# How the minimum voltage for velocity-synchronised pull-in responds to changes

A parallel plate that is energised while it moves toward its electrode, and released while it moves away, gains energy on every cycle. It reaches pull-in if this gain exceeds the damping loss at every amplitude on the way. The minimum voltage is therefore set by the amplitude at which the loss is hardest to overcome.

## The plate and the question

A rigid plate of mass $m$ and area $A$ hangs on a linear spring of stiffness $k$, at a rest distance $g$ from a fixed electrode. Its displacement $x$ counts positive toward the electrode, and it is free to swing the other way. The damping is viscous, with a constant coefficient $b$. The field is taken as uniform, so the capacitance is $C=\varepsilon_0A/(g-x)$ and a voltage $V$ exerts the force $\tfrac12V^2\,dC/dx$. An ideal switch applies $V$ while $\dot x>0$ and zero volts otherwise:

$$
m\ddot x+b\dot x+kx=\frac{\varepsilon_0AV^2}{2(g-x)^2}\,H(\dot x). \tag{1}
$$

Here $H$ is the unit step function. The natural angular frequency is $\omega_0=\sqrt{k/m}$ and the quality factor is $Q=\sqrt{km}/b$.

The reference device is a model polysilicon plate with $Q$ = 10000. Its assumed parameters are a square side of 100 µm, a thickness of 2 µm, a density of 2300 kg/m³, a gap of 2 µm and a stiffness of 10 N/m. They give a natural frequency of 74.2 kHz and $b$ = 2.14 × 10⁻⁹ kg/s. All numerical results below belong to this model.

**Question.** In which direction, and by how much, does the minimum voltage for pull-in move under each of these changes, made one at a time?

1. The damping coefficient is doubled.
2. The gap is widened to 2.2 µm.
3. The spring stiffness is doubled.
4. The mass is doubled.
5. Both switching instants come late by 20° of the cycle.
6. The off level is 150 mV instead of zero.
7. The damping coefficient varies inversely with the instantaneous gap.

## The reference threshold

### Scaled equation and static pull-in

With $u=x/g$, $\tau=\omega_0t$ and primes for $d/d\tau$, Eq. (1) becomes

$$
u''+\frac{u'}{Q}+u=\frac{\lambda}{(1-u)^2}\,H(u'),\qquad \lambda=\frac{\varepsilon_0AV^2}{2kg^3}. \tag{2}
$$

Under a steady voltage, equilibrium requires $\lambda=u(1-u)^2$. Within the gap, the right side peaks at $u=1/3$ with the value $4/27$. This defines the static pull-in voltage:

$$
V_{\mathrm{PI}}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}},\qquad \lambda=\frac{4}{27}\left(\frac{V}{V_{\mathrm{PI}}}\right)^2. \tag{3}
$$

### Energy balance over one cycle

We take $Q\gg1$ and require the electrical work per cycle to be small compared with the stored energy. The motion is then treated as harmonic within each cycle, $u=-a\cos\theta$ with $\theta'=1$, and the amplitude $a$ changes slowly. The inward stroke is $0<\theta<\pi$.

In units of $kg^2$, the stored energy is $a^2/2$. The work done by the electrode and the energy lost to damping in one cycle are

$$
W_{\mathrm{in}}=\int_{-a}^{a}\frac{\lambda\,du}{(1-u)^2}=\frac{2\lambda a}{1-a^2},\qquad
W_{\mathrm{loss}}=\frac1Q\int_0^{2\pi}a^2\sin^2\theta\,d\theta=\frac{\pi a^2}{Q}. \tag{4}
$$

Their difference is the change of $a^2/2$ per cycle. With $n$ counting cycles,

$$
\frac{da}{dn}=\frac{2}{1-a^2}\,\bigl[\lambda-\lambda_b(a)\bigr],\qquad \lambda_b(a)=\frac{\pi}{2Q}\,a(1-a^2). \tag{5}
$$

The function $\lambda_b(a)$ is the drive that holds the amplitude steady. It rises at small $a$, where the loss grows as $a^2$ and the work as $a$. It falls at large $a$, where the plate enters the strong force near the electrode. Its slope is proportional to $1-3a^2$, so its maximum lies at

$$
a_c=\frac{1}{\sqrt3},\qquad \lambda_c=\frac{\pi}{3\sqrt3\,Q}. \tag{6}
$$

For $\lambda<\lambda_c$ there are two steady amplitudes. By the sign of Eq. (5), the lower one is stable and the upper one is unstable. A plate started with a small swing settles at the lower one, so $g/\sqrt3$ is the limit of the stable amplitudes.

For $\lambda>\lambda_c$ the amplitude grows on every cycle. Inserting $\lambda_c$ into Eq. (3) gives the minimum voltage for growth from a small swing to pull-in:

$$
\boxed{V_{\min}=V_{\mathrm{PI}}\sqrt{\frac{9\pi}{4\sqrt3\,Q}}} \tag{7}
$$

The coefficient of $V_{\mathrm{PI}}/\sqrt Q$ is 2.02.

The growth ends in capture. Let $u_s$ be the root of $u(1-u)^2=\lambda$ between $1/3$ and 1. Beyond $u_s$ the electrostatic force exceeds the spring force, so a plate that passes this point moving inward cannot turn back.

### Reference values

The model has $V_{\mathrm{PI}}$ = 16.4 V and a threshold of 331 mV, which we call $V_0$. The limiting amplitude is 1.15 µm.

At this amplitude and voltage, the energy exchanged per cycle is the fraction $2\pi/Q$ = 6.28 × 10⁻⁴ of the stored energy. At the same voltage the capture point is $u_s$ = 0.992, and Eq. (4) gives a work per cycle of 1.6% of the stored energy for $a=u_s$. The premise of small work per cycle thus holds at both amplitudes.

### A form suited to reasoning

At threshold the plate swings through a fixed fraction of the gap. Restoring units in Eq. (4) at $a=a_c$ gives a work of $\sqrt3\,\varepsilon_0AV^2/(2g)$ and a loss of $\pi b\omega_0g^2/3$. Equating them yields

$$
V_{\min}^2=\frac{2\pi}{3\sqrt3}\,\frac{b\,\omega_0\,g^3}{\varepsilon_0A}. \tag{8}
$$

Stiffness and mass enter through the frequency, which sets the speed against the damper. In changes 1 to 4, one of $b$, $g$, $k$ and $m$ is altered while the other three and $A$ stay fixed, and $Q$ follows from its definition.

## Changes to the mechanical parameters

### 1. Twice the damping

**Reasoning.** The same swing now loses twice the energy. The work goes as $V^2$, so the threshold must rise by the factor $\sqrt2$. Static pull-in involves no motion and is unaffected.

**Calculation.** The quality factor falls to 5000. Equation (7) gives 467 mV, a rise of 41.4%. The limiting amplitude is unchanged, because $Q$ scales the curve $\lambda_b(a)$ without moving its peak.

### 2. A wider gap

**Reasoning.** The critical swing grows in proportion to $g$, so the loss grows as $g^2$. The work at a given voltage falls as $1/g$. Hence $V_{\min}\propto g^{3/2}$, and to first order a gap wider by 10% raises the threshold by 15%.

**Calculation.** With $b$ fixed, $Q$ is unchanged, and $V_{\mathrm{PI}}$ rises to 18.9 V. Equation (7) gives 381 mV, a rise of 15.4%. The limiting amplitude grows to 1.27 µm.

### 3. Twice the stiffness

**Reasoning.** The spring returns on one stroke what it stores on the other, so its extra force costs no energy over a cycle. It does raise the frequency, and with it the loss per cycle, by $\sqrt2$. The threshold should rise by $2^{1/4}$, which is less than the factor $\sqrt2$ for static pull-in.

**Calculation.** The static value becomes 23.1 V, while $Q$ rises to 1.41 × 10⁴. Equation (7) gives 393 mV, a rise of 18.9%. If $Q$ were held fixed instead of $b$, the same equation would give the full factor $\sqrt2$.

### 4. Twice the mass

**Reasoning.** The heavier plate covers the same path more slowly. It receives the same electrical work, which depends on the end points of the stroke, but its loss per cycle is smaller by the factor $\sqrt2$. The threshold should fall to $2^{-1/4}$ of its reference value.

**Calculation.** The static value is unchanged and $Q$ rises to 1.41 × 10⁴. Equation (7) gives 278 mV, a fall of 15.9%.

## Changes to the drive and the loss law

The next three changes alter a premise of Eq. (7), so the energy balance has to be formed again. The motion is still taken as nearly harmonic.

### 5. Late switching

**Reasoning.** With a phase lag $\varphi$, the voltage misses the start of the inward stroke and opposes the start of the return. It comes on at $u=-a\cos\varphi$ and goes off at $u=+a\cos\varphi$. The electrode therefore does the work belonging to a smaller amplitude $y=a\cos\varphi$, while the damper acts on the full amplitude. At a given $y$ the loss is larger by $1/\cos^2\varphi$, so the threshold should rise by $1/\cos\varphi$. To lowest order the relative rise is $\varphi^2/2$, with $\varphi$ in radians, or 6.1%.

**Calculation.** The work becomes

$$
W_{\mathrm{in}}=\int_\varphi^{\pi+\varphi}\frac{\lambda a\sin\theta\,d\theta}{(1+a\cos\theta)^2}=\frac{2\lambda y}{1-y^2}.
$$

Equating it to $\pi a^2/Q$ gives

$$
\lambda_b=\frac{\pi\,y(1-y^2)}{2Q\cos^2\varphi}.
$$

The maximum lies at $y=1/\sqrt3$, so

$$
V_{\min}=\frac{V_0}{\cos\varphi},\qquad a_c=\frac{1}{\sqrt3\cos\varphi}. \tag{9}
$$

This result requires $\cos\varphi>1/\sqrt3$, so that the peak lies inside the gap. The lag of 20° meets that condition and corresponds to a delay of 749 ns in the model. The threshold is 352 mV, a rise of 6.4%, and the limiting amplitude grows to 0.614 of the gap.

### 6. A nonzero off level

**Reasoning.** A voltage $V_{\mathrm{off}}$ during the return stroke pulls against the motion and takes back part of the work. Both strokes cover the same path, so the net work depends on the difference of the squared voltages. The threshold rises for either polarity of $V_{\mathrm{off}}$. To lowest order the relative rise is $V_{\mathrm{off}}^2/(2V_0^2)$, or 10.3%.

**Calculation.** Let $\lambda_{\mathrm{off}}$ be the value of $\lambda$ at $V_{\mathrm{off}}$. We take it to be at most of the order of $\lambda_c$, which keeps the work on each stroke small. The two strokes give

$$
W_{\mathrm{in}}=\frac{2(\lambda-\lambda_{\mathrm{off}})\,a}{1-a^2}.
$$

Equation (5) then holds with $\lambda-\lambda_{\mathrm{off}}$ in place of $\lambda$. The limiting amplitude is unchanged, and the on level must exceed

$$
V_{\min}=\sqrt{V_0^2+V_{\mathrm{off}}^2}. \tag{10}
$$

For an off level of 150 mV this is 363 mV, a rise of 9.8%.

### 7. Damping that grows as the gap closes

Assume the damping coefficient is $b/(1-u)$, with $Q$ still denoting the small-amplitude value.

**Reasoning.** The damping is stronger near the electrode and weaker far from it. The plate passes $+u$ and $-u$ at the same speed, and the mean of the two damping factors is $1/(1-u^2)$, which exceeds 1. The threshold must therefore rise.

To lowest order the factor is $1+u^2$. Weighted with the squared speed, $u^2$ averages to $a^2/4$, which is $1/12$ at the reference limiting amplitude. The voltage should rise by about half of that, or 4.2%.

**Calculation.** Write $s=\sqrt{1-a^2}$ and use

$$
\frac{a^2\sin^2\theta}{1+a\cos\theta}=1-a\cos\theta-\frac{s^2}{1+a\cos\theta},\qquad
\int_0^{2\pi}\frac{d\theta}{1+a\cos\theta}=\frac{2\pi}{s}.
$$

The loss per cycle is then $2\pi(1-s)/Q$. Equating it to the work $2\lambda a/s^2$ gives

$$
\lambda_b=\frac{\pi}{Q}\,s^2\sqrt{\frac{1-s}{1+s}}.
$$

The logarithmic derivative with respect to $s$ is $2/s-1/(1-s^2)$. It vanishes where $2s^2+s-2=0$, that is, at $s_c=(\sqrt{17}-1)/4$. Dividing the peak value by $\lambda_c$ from Eq. (6) yields

$$
\left(\frac{V_{\min}}{V_0}\right)^2=3\sqrt3\,s_c^2\sqrt{\frac{1-s_c}{1+s_c}}. \tag{11}
$$

The threshold is 348 mV, a rise of 5.4%, and the limiting amplitude is 0.625 of the gap. The rise exceeds the estimate, which left out the positive higher terms of $1/(1-u^2)$ and the shift of the peak.

## The responses at a fixed supply

| Case | Threshold (mV) | Change (%) | Limiting amplitude / gap |
|---|---|---|---|
| Reference | 331 | 0 | 0.577 |
| 1. Damping doubled | 467 | +41.4 | 0.577 |
| 2. Gap widened | 381 | +15.4 | 0.577 |
| 3. Stiffness doubled | 393 | +18.9 | 0.577 |
| 4. Mass doubled | 278 | −15.9 | 0.577 |
| 5. Late switching | 352 | +6.4 | 0.614 |
| 6. Nonzero off level | 363 | +9.8 | 0.577 |
| 7. Gap-dependent damping | 348 | +5.4 | 0.625 |

Let the driver supply 370 mV, which is 11.9% above the reference threshold. The plate still pulls in after any one of changes 4 to 7. After change 1, 2 or 3 the supply lies below the threshold, and the plate settles at the lower root of $\lambda_b(a)=\lambda$.

For those three cases Eqs. (5) and (6) give

$$
a(1-a^2)=\frac{2}{3\sqrt3}\left(\frac{V}{V_{\min}}\right)^2,
$$

with $V_{\min}$ the threshold of the changed device. Substituting $a=(2/\sqrt3)\sin\psi$ turns the left side into $(2/(3\sqrt3))\sin3\psi$, so the stable amplitude is

$$
a=\frac{2}{\sqrt3}\,\sin\!\left[\frac13\arcsin\frac{V^2}{V_{\min}^2}\right]. \tag{12}
$$

At this supply the plate oscillates steadily with an amplitude of 0.258 of its gap when the damping is doubled, 0.459 when the gap is widened, and 0.410 when the stiffness is doubled.

All five curves peak at the same amplitude, $a_c=1/\sqrt3$, and the height of each peak is the threshold $V_{\min}$ of that device. They show the voltage that holds the amplitude steady, from $\lambda=\lambda_b(a)$, for the reference plate and for changes 1 to 4, each with the other parameters at their reference values. The supply of 370 mV clears the peaks for the reference and the doubled mass, so these plates pull in, while in the other three cases a small swing grows only until the rising side of the curve meets the supply line.

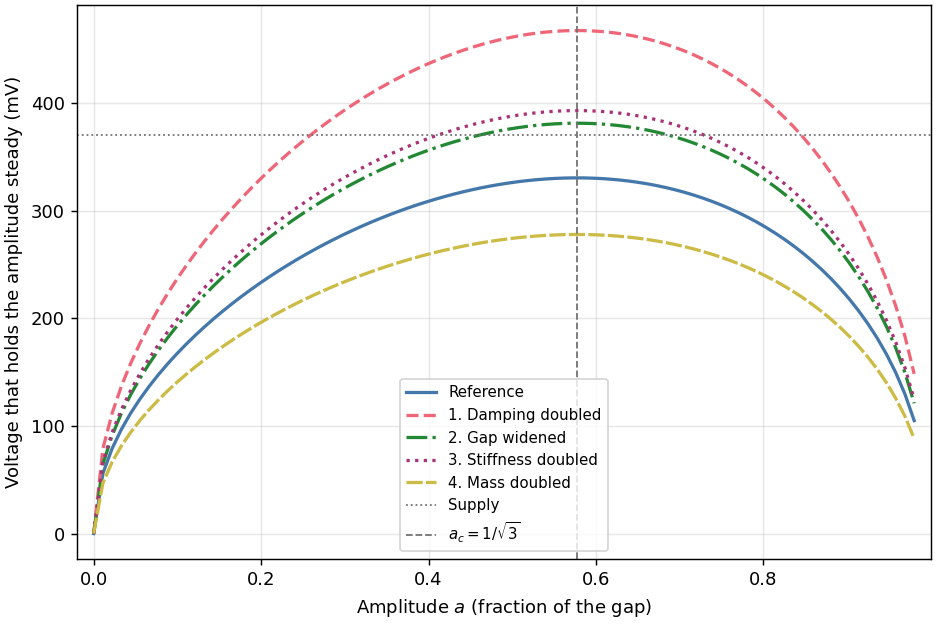

